# Correlation energy of triplet Li⁺ in Becke's real-space model

## Problem

Lengths are in units of the Bohr radius $a_0$ and energies in hartrees, $E_h$. Orbitals are real, and $\rho_\sigma$ is the density of spin $\sigma=\alpha,\beta$.

In the $M_S=1$ component of the 1s2s triplet state of Li⁺ both electrons have spin $\alpha$. Model its Kohn–Sham determinant by the orthonormal hydrogenic orbitals

$$\phi_1=\frac{\zeta^{3/2}}{\sqrt{\pi}}\,e^{-x},\qquad \phi_2=\frac{\zeta^{3/2}}{\sqrt{32\pi}}\,(2-x)\,e^{-x/2},\qquad x=\zeta r,$$

with an assumed common exponent $\zeta$ = 2.85 $a_0^{-1}$.

Let electrons a distance $u$ apart interact through $\lambda/u$, while a local potential keeps the spin densities fixed for $0\le\lambda\le1$. Becke's model of the dynamic correlation hole has three premises.

1. The two leading terms of the hole at small $u$ obey the electron–electron cusp condition, and their sum changes sign at a distance $z_{\sigma\sigma'}$ that is independent of $\lambda$.
2. This sum is multiplied by a damping function $F(\gamma u)$, with $\gamma$ fixed by the normalisation of the hole. Assume $F(y)=(1+y)e^{-y}$.
3. The correlation length is $z_{\sigma\sigma'}=c_{\sigma\sigma'}(R_\sigma+R_{\sigma'})$, with $c_{\alpha\beta}=c_{\beta\alpha}$. Here $1/R_\sigma$ is the magnitude of the potential of the exchange hole at its reference electron:

$$\frac1{R_\sigma}=\frac1{\rho_\sigma}\sum_{i,j}\phi_i\phi_j\,v_{ij},\qquad v_{ij}(\mathbf r)=\int\frac{\phi_i(\mathbf r')\phi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{1}$$

The sum runs over the occupied orbitals of spin $\sigma$. Assume $c\equiv c_{\alpha\alpha}$ = 0.96.

(a) Construct the holes for opposite and parallel spins.

(b) Integrate over $u$ and $\lambda$ to obtain the correlation functional.

(c) Evaluate the correlation energy $E_c$ of the model ion.

(d) Find its potential and kinetic parts, its sensitivity to $c$, and its limit for $\zeta\to\infty$.

## Solution

### (a) Holes from the cusp conditions

Let $n_\lambda^{\sigma\sigma'}(\mathbf r,u)$ be the density of $\sigma'$ electrons at distance $u$ from a $\sigma$ electron at $\mathbf r$, averaged over the directions of the separation $\mathbf u$. The correlation hole is $h_\lambda^{\sigma\sigma'}=n_\lambda^{\sigma\sigma'}-n_0^{\sigma\sigma'}$. The Hellmann–Feynman theorem, applied along the path of fixed density, gives

$$E_c=\frac12\sum_{\sigma,\sigma'}\int d^3r\,\rho_\sigma\int_0^1d\lambda\int_0^\infty 4\pi u\,h_\lambda^{\sigma\sigma'}\,du. \tag{2}$$

The number of other electrons of each spin does not depend on $\lambda$, so

$$\int_0^\infty 4\pi u^2\,h_\lambda^{\sigma\sigma'}\,du=0. \tag{3}$$

At $\lambda=0$ the state is a determinant. Opposite spins are then independent, and $n_0^{\alpha\beta}=\rho_\beta+O(u^2)$ for $\mathbf r$ away from the nucleus. For parallel spins, $\rho_\sigma n_0^{\sigma\sigma}$ is the directional average of

$$\sum_{i<j}\left[\phi_i(\mathbf r)\phi_j(\mathbf r+\mathbf u)-\phi_j(\mathbf r)\phi_i(\mathbf r+\mathbf u)\right]^2.$$

Expand in $\mathbf u$. Odd terms average to zero and $u_ku_l$ averages to $u^2\delta_{kl}/3$. Hence $n_0^{\sigma\sigma}=D_\sigma u^2/3+O(u^4)$, where

$$\rho_\sigma D_\sigma=\sum_{i<j}|\phi_i\nabla\phi_j-\phi_j\nabla\phi_i|^2=\rho_\sigma\sum_i|\nabla\phi_i|^2-\tfrac14|\nabla\rho_\sigma|^2. \tag{4}$$

For $\lambda>0$, the singular part of the Hamiltonian of relative motion is $-\nabla_u^2+\lambda/u$. Acting on a partial wave with radial factor $u^\ell(1+\kappa u)$, it produces the term $[\lambda-2(\ell+1)\kappa]\,u^{\ell-1}$. This term must vanish, so $\kappa=\lambda/[2(\ell+1)]$. The lowest wave is $\ell=0$ for opposite spins and, by antisymmetry, $\ell=1$ for parallel spins. Squaring and averaging gives

$$n_\lambda^{\alpha\beta}=A\,(1+\lambda u+\dots),\qquad n_\lambda^{\sigma\sigma}=B\,u^2\left(1+\tfrac12\lambda u+\dots\right).$$

Subtract $n_0$ and require the two leading terms to cancel at $u=z$. This fixes $A=\rho_\beta/(1+\lambda z_{\alpha\beta})$ and $B=D_\sigma/[3(1+\lambda z_{\sigma\sigma}/2)]$. With the damping factor the holes are

$$h_\lambda^{\alpha\beta}=\frac{\lambda\,(u-z_{\alpha\beta})\,\rho_\beta}{1+\lambda z_{\alpha\beta}}\,F(\gamma_{\alpha\beta}u),\qquad h_\lambda^{\sigma\sigma}=\frac{\lambda\,u^2(u-z_{\sigma\sigma})\,D_\sigma}{6\,(1+\lambda z_{\sigma\sigma}/2)}\,F(\gamma_{\sigma\sigma}u). \tag{5}$$

Because $F(0)=1$ and $F'(0)=0$, the damping preserves both cusp conditions.

### (b) Integration over distance and coupling

Both holes depend on $u$ as $u^m(u-z)F(\gamma u)$, with $m=0$ for opposite and $m=2$ for parallel spins. Define the moments

$$I_k=\int_0^\infty y^kF(y)\,dy=k!\,(k+2).$$

Equation (3) requires $\gamma z=I_{m+3}/I_{m+2}$, which is $15/4$ for $m=0$ and $35/6$ for $m=2$. The distance integral in Eq. (2) becomes

$$4\pi\int_0^\infty u^{m+1}(u-z)F(\gamma u)\,du=4\pi\left(\frac{I_{m+2}}{\gamma^{m+3}}-\frac{z\,I_{m+1}}{\gamma^{m+2}}\right)=-K_m z^{m+3},$$

$$K_m=4\pi\left(\frac{I_{m+2}}{I_{m+3}}\right)^{m+2}\left(I_{m+1}-\frac{I_{m+2}^2}{I_{m+3}}\right).$$

The coupling integral is

$$\int_0^1\frac{\lambda\,d\lambda}{1+\lambda t}=\frac{g(t)}{t},\qquad g(t)=1-\frac{\ln(1+t)}{t}, \tag{6}$$

with $t=z$ for opposite and $t=z/2$ for parallel spins.

The equal $\alpha\beta$ and $\beta\alpha$ terms cancel the factor $1/2$ in Eq. (2). For parallel spins that factor combines with $1/6$ from Eq. (5) and $2/z$ from Eq. (6). Thus $E_c=E_c^{\rm opp}+E_c^{\alpha\alpha}+E_c^{\beta\beta}$, with

$$E_c^{\rm opp}=-C_{\rm opp}\int\rho_\alpha\rho_\beta\,z_{\alpha\beta}^2\left[1-\frac{\ln(1+z_{\alpha\beta})}{z_{\alpha\beta}}\right]d^3r, \tag{7}$$

$$E_c^{\sigma\sigma}=-C_{\rm par}\int\rho_\sigma D_\sigma\,z_{\sigma\sigma}^4\left[1-\frac{2}{z_{\sigma\sigma}}\ln\left(1+\frac{z_{\sigma\sigma}}2\right)\right]d^3r. \tag{8}$$

For the assumed $F$, the prefactors are $C_{\rm opp}=K_0$ = 0.774 and $C_{\rm par}=K_2/6$ = 0.00961.

With units restored, $z$ inside the square brackets stands for $z/a_0$. Since $\rho_\sigma$ has the unit $a_0^{-3}$ and $D_\sigma$ the unit $a_0^{-5}$, each integral is an inverse length. Multiplication by $e^2/4\pi\varepsilon_0=E_ha_0$ turns it into an energy.

For one electron, $\rho_\alpha\rho_\beta=0$ and the pair sum in Eq. (4) is empty, so the model has no self-correlation.

### (c) The triplet ion

There are no $\beta$ electrons, so $E_c=E_c^{\alpha\alpha}$. Drop the spin labels. Equation (4) gives

$$\rho D=\left(\phi_1\frac{d\phi_2}{dr}-\phi_2\frac{d\phi_1}{dr}\right)^2=\frac{\zeta^8}{128\pi^2}\,x^2e^{-3x}.$$

The potentials in Eq. (1) are the solutions of $\nabla^2v_{ij}=-4\pi\phi_i\phi_j$ that are finite at the origin and vanish at infinity:

$$v_{11}=\zeta\left[\frac1x-\left(1+\frac1x\right)e^{-2x}\right],\qquad v_{12}=\frac{2\sqrt2}{27}\,\zeta\,(2+3x)\,e^{-3x/2},$$

$$v_{22}=\zeta\left[\frac1x-\left(\frac1x+\frac34+\frac x4+\frac{x^2}8\right)e^{-x}\right].$$

The correlation length is therefore

$$z=\frac{2c}{\zeta\,w(x)},\qquad w(x)=\frac{\phi_1^2v_{11}+2\phi_1\phi_2v_{12}+\phi_2^2v_{22}}{\zeta\,(\phi_1^2+\phi_2^2)},$$

where $w$ is dimensionless and independent of $\zeta$. The table lists the ingredients of Eq. (8) and the energy per unit radius, $dE_c/dr$, which includes the shell factor $4\pi r^2$.

| $x$ | $r$ ($a_0$) | $\rho D$ ($a_0^{-8}$) | $z$ ($a_0$) | $dE_c/dr$ (m$E_h/a_0$) |
|---|---|---|---|---|
| 1 | 0.351 | 0.172 | 0.896 | −0.285 |
| 2 | 0.702 | 0.0342 | 1.43 | −2.06 |
| 3 | 1.05 | 0.00383 | 2.57 | −7.99 |
| 4 | 1.40 | 3.39 × 10⁻⁴ | 3.67 | −6.31 |
| 5 | 1.75 | 2.63 × 10⁻⁵ | 4.09 | −1.25 |

Substituting $d^3r=4\pi x^2dx/\zeta^3$ reduces Eq. (8) to

$$E_c=-\frac{C_{\rm par}(\zeta a_0)^5}{32\pi}\,Q\,E_h,\qquad Q=\int_0^\infty x^4e^{-3x}\left(\frac z{a_0}\right)^4g\!\left(\frac z{2a_0}\right)dx. \tag{9}$$

The factor $C_{\rm par}(\zeta a_0)^5/32\pi$ equals 0.0180, and numerical quadrature gives $Q$ = 0.356. For the assumed orbitals, damping function and $c$, the correlation energy of the model ion is

**$E_c$ = −6.40 m$E_h$ = −0.174 eV.**

### (d) Energy parts, sensitivity and scaling

The potential part $U_c$ is Eq. (2) with the $\lambda$ integral replaced by its integrand at $\lambda=1$. By Eq. (6), this replaces $g(t)$ in Eq. (9) by $t/(1+t)$, with $t=z/2a_0$. Quadrature gives $U_c$ = −9.95 m$E_h$. The kinetic part is $T_c=E_c-U_c$ = 3.55 m$E_h$.

The plot below shows the radial integrands of $E_c$, $U_c$ and $T_c$ for $\zeta$ = 2.85 $a_0^{-1}$ and $c$ = 0.96; the signed area under each curve is the corresponding energy. The positive kinetic part cancels part of the negative potential part at every radius. All three are largest in magnitude between $r$ = 1.05 $a_0$ and 1.40 $a_0$, outside the node of $\phi_2$, where the correlation length has grown large and $\rho D$ has not yet died away.

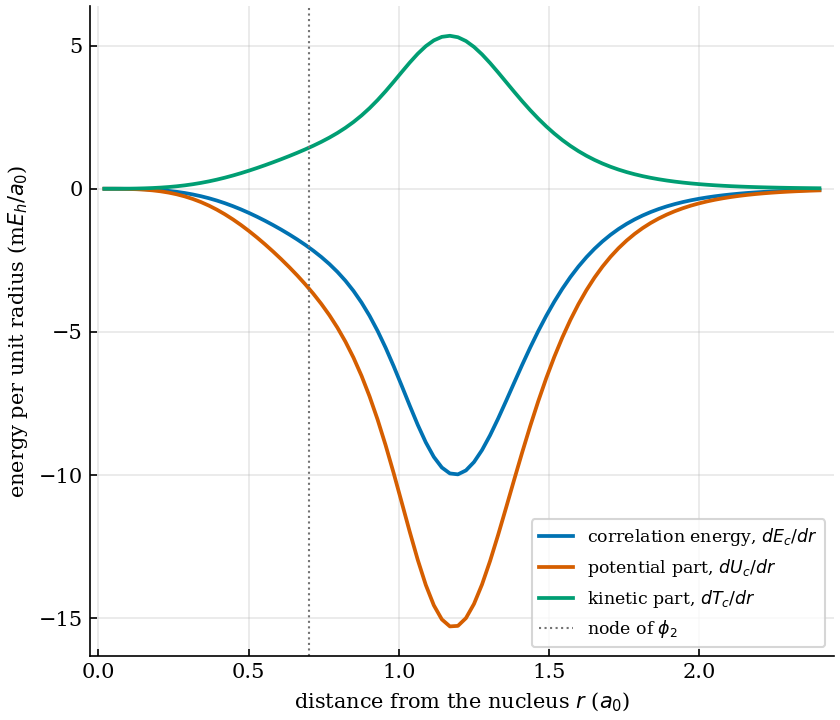

For $0<\lambda<1$ and $t>0$,

$$\frac{\lambda}{1+t}<\frac{\lambda}{1+\lambda t}<\frac1{1+t}.$$

Integrating over $\lambda$ and over space shows that $1/2<E_c/U_c<1$. Here the ratio is 0.643.

Differentiation of $g$ gives $t\,g'(t)=t/(1+t)-g(t)$. Since $z$ is proportional to $c$, Eq. (9) yields $c\,\partial E_c/\partial c=4E_c+(U_c-E_c)$, or

$$\frac{\partial\ln|E_c|}{\partial\ln c}=3+\frac{U_c}{E_c}.$$

This exponent lies between 4 and 5 and here equals 4.56. To first order, a change of 1% in the assumed $c$ changes $E_c$ by 4.56%.

As $\zeta\to\infty$, $z$ shrinks as $1/\zeta$ and $g(t)\to t/2$. The integrand of $Q$ then scales as $\zeta^{-5}$, which cancels the factor $\zeta^5$ in Eq. (9). The correlation energy approaches the finite limit

$$E_c^\infty=-\frac{C_{\rm par}\,c^5}{4\pi}\,E_h\int_0^\infty\frac{x^4e^{-3x}}{w(x)^5}\,dx,$$

which for the assumed $c$ is −12.2 m$E_h$. Equation (6) implies $g(t)<t/2$, so $|E_c|<|E_c^\infty|$ at every finite $\zeta$. For the model Li⁺ ion, $E_c/E_c^\infty$ = 0.523.